# Coulomb repulsion of the Dirac 1s² configuration: the dropped small component

**The first attempt on this page is wrong.** It builds the electron charge distribution from the large component alone. The mended result is Eq. (6).

## Setting and conventions

We use atomic units, with $c=1/\alpha$. The nucleus is a fixed point charge $Z$, with $0<Z\alpha<1$ and $\gamma=\sqrt{1-(Z\alpha)^2}$. The electrons interact through the instantaneous Coulomb term $1/r_{12}$, taken to first order. The Hamiltonian contains no Breit or radiative terms. Our example is Bi⁸¹⁺, with $Z$ = 83 and $\gamma$ = 0.7957.

The normalised Dirac 1s orbitals are

$$\psi_m(\mathbf r)=\sqrt{\frac{\rho(r)}{4\pi r^2}}\begin{pmatrix}\sqrt{w_L}\,\chi_m\\ i\sqrt{w_S}\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,\chi_m\end{pmatrix},\qquad w_L=\frac{1+\gamma}{2},\quad w_S=\frac{1-\gamma}{2},\tag{1}$$

where $\chi_m$ ($m=\pm\tfrac12$) are orthonormal two-component spinors, $\boldsymbol\sigma$ holds the Pauli matrices, and

$$\rho(r)=\frac{(2Z)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2Zr},\qquad\int_0^\infty\rho\,dr=1.\tag{2}$$

We want $J=\langle 1/r_{12}\rangle$ in the Slater determinant of the two orbitals.

The angular average of $1/r_{12}$ is $1/\max(r_1,r_2)$. Two identical spherical clouds with radial density $n(r)$ and enclosed electron number $N(r)=\int_0^r n\,dr'$ therefore have the repulsion energy

$$U[n]=2\int_0^\infty\frac{n(r)N(r)}{r}\,dr=\int_0^\infty\frac{N(r)^2}{r^2}\,dr,\tag{3}$$

where the last form follows by parts.

## The wrong attempt

**Step 1 (wrong).** Discard the lower component of Eq. (1) because it is called "small", and take the radial density of each electron to be

$$n_{\rm wrong}(r)=w_L\,\rho(r).\tag{W1}$$

**Step 2.** The upper components have orthogonal spins and give no exchange term. Since $U$ is quadratic in the density, $J_{\rm wrong}=w_L^2\,U[\rho]$.

**Step 3.** Put $x=2Zr$, $a=2\gamma$ and $g(a,x)=\int_0^x t^{a-1}e^{-t}dt$. Equation (3) becomes

$$U[\rho]=\frac{4Z}{\Gamma(a+1)^2}\int_0^\infty x^{a-1}e^{-x}\,g(a+1,x)\,dx.$$

Insert the recurrence $g(a+1,x)=a\,g(a,x)-x^ae^{-x}$. The first term makes the integrand the derivative of $a\,g(a,x)^2/2$, and the second gives a gamma integral. The integral is thus $a\Gamma(a)^2/2-\Gamma(2a)/2^{2a}$, and

$$U[\rho]=\frac{Z}{\gamma}\,[1-G(\gamma)],\qquad G(\gamma)=\frac{\Gamma(4\gamma+1)}{2^{4\gamma}\,\Gamma(2\gamma+1)^2}.\tag{4}$$

**Wrong answer.**

$$J_{\rm wrong}=\left(\frac{1+\gamma}{2}\right)^2\frac{Z}{\gamma}\,[1-G(\gamma)].\tag{W2}$$

For Bi⁸¹⁺ this is 1341.0 eV.

## The symptom

The nonrelativistic limit does not expose the slip. As $\gamma\to1$, $w_L\to1$ and $G\to3/8$, so Eq. (W2) tends to the nonrelativistic value $5Z/8$. Two other checks fail.

**Charge is missing.** Equation (W1) integrates to 0.8979 electrons per orbital. By Gauss's law, a distant observer would find an ionic charge $Z-2w_L$ = 81.20 instead of 81.

**The relativistic shift has the wrong sign.** Let $\rho_0$ be Eq. (2) at $\gamma=1$. The ratio $\rho/\rho_0\propto r^{2\gamma-2}$ decreases with $r$ and both densities are normalised, so they cross once and $\rho$ encloses more charge within every finite radius. By the last form of Eq. (3), clouds of shape $\rho$ holding one electron each must have a repulsion above $5Z/8$, which is 1411.6 eV here. The wrong answer lies 70.6 eV below that value.

## The faulty line

The fault is Eq. (W1). The Dirac density is $\psi^\dagger\psi$, summed over all four entries of the spinor. The discarded component carries the fraction $w_S$ of each electron, which is 10.2% in Bi⁸¹⁺. The integration in Step 3 is sound and can be reused.

## The mended derivation

The matrix $\boldsymbol\sigma\cdot\hat{\mathbf r}$ is Hermitian and squares to the identity. Keeping both components of Eq. (1) therefore gives

$$\psi_m^\dagger\psi_{m'}=\frac{\rho(r)}{4\pi r^2}\,(w_L+w_S)\,\chi_m^\dagger\chi_{m'}=\frac{\rho(r)}{4\pi r^2}\,\delta_{mm'}.\tag{5}$$

For $m\ne m'$ the overlap density vanishes at every point, so the exchange integral is zero. For $m=m'$ the density is spherical and holds one electron. Hence $J=U[\rho]$, and Eq. (4) gives

$$\boxed{J=\frac{Z}{\gamma}\left[1-\frac{\Gamma(4\gamma+1)}{2^{4\gamma}\,\Gamma(2\gamma+1)^2}\right]}\tag{6}$$

This passes both checks and tends to $5Z/8$ as $\gamma\to1$. Renormalising Eq. (W1) to one electron also recovers Eq. (6), because the two components in Eq. (1) share one radial function.

## Size of the error in Bi⁸¹⁺

Expanding $(w_L+w_S)^2J$ separates the part that was kept from the parts that were lost.

| Quantity | Expression | hartree | eV |
|---|---|---|---|
| Large–large (wrong answer) | $w_L^2J$ | 49.281 | 1341.0 |
| Large–small (lost) | $2w_Lw_SJ$ | 11.213 | 305.1 |
| Small–small (lost) | $w_S^2J$ | 0.638 | 17.4 |
| **Mended total** | $J$ | 61.133 | 1663.5 |
| Nonrelativistic value | $5Z/8$ | 51.875 | 1411.6 |

The fraction lost is

$$\frac{J-J_{\rm wrong}}{J}=1-w_L^2=\frac{(1-\gamma)(3+\gamma)}{4}.$$

The slip lowers the repulsion by 19.4%, or 322.5 eV. This exceeds the whole relativistic increase $J-5Z/8$ of 251.9 eV.

The sign error persists at small $Z\alpha$. With $\gamma=1-(Z\alpha)^2/2+\dots$ and $d\ln G/d\gamma=7/3-4\ln2$ at $\gamma=1$,

$$\frac{J}{Z}=\frac58+\frac34(1-\ln2)(Z\alpha)^2+\dots,\qquad\frac{J_{\rm wrong}}{Z}=\frac58+\left(\frac7{16}-\frac34\ln2\right)(Z\alpha)^2+\dots$$

The two coefficients are 0.230 and −0.0824. The small-component density thus enters at the same order, $(Z\alpha)^2$, as the leading relativistic correction to $J/Z$, and omitting it reverses the sign of that correction.

The plot below shows $J/Z$ from Eq. (6) and $J_{\rm wrong}/Z$ from Eq. (W2) against the nuclear charge. Both start from the nonrelativistic value $5/8$ at small $Z$, but over the range shown the mended result rises above it while the wrong one falls below it. At Bi⁸¹⁺ they have reached 0.737 and 0.594 hartree, respectively.

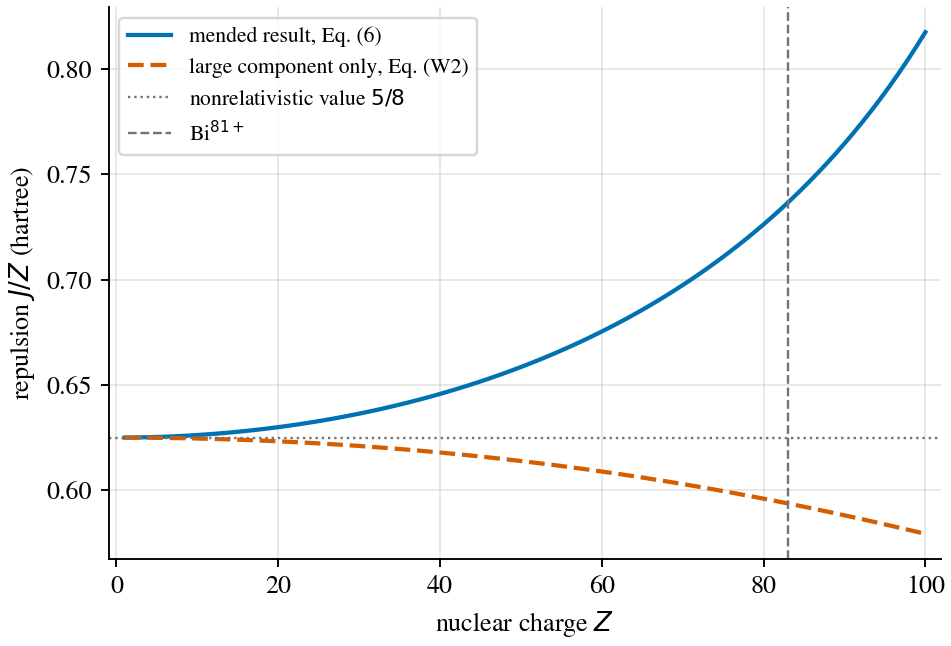

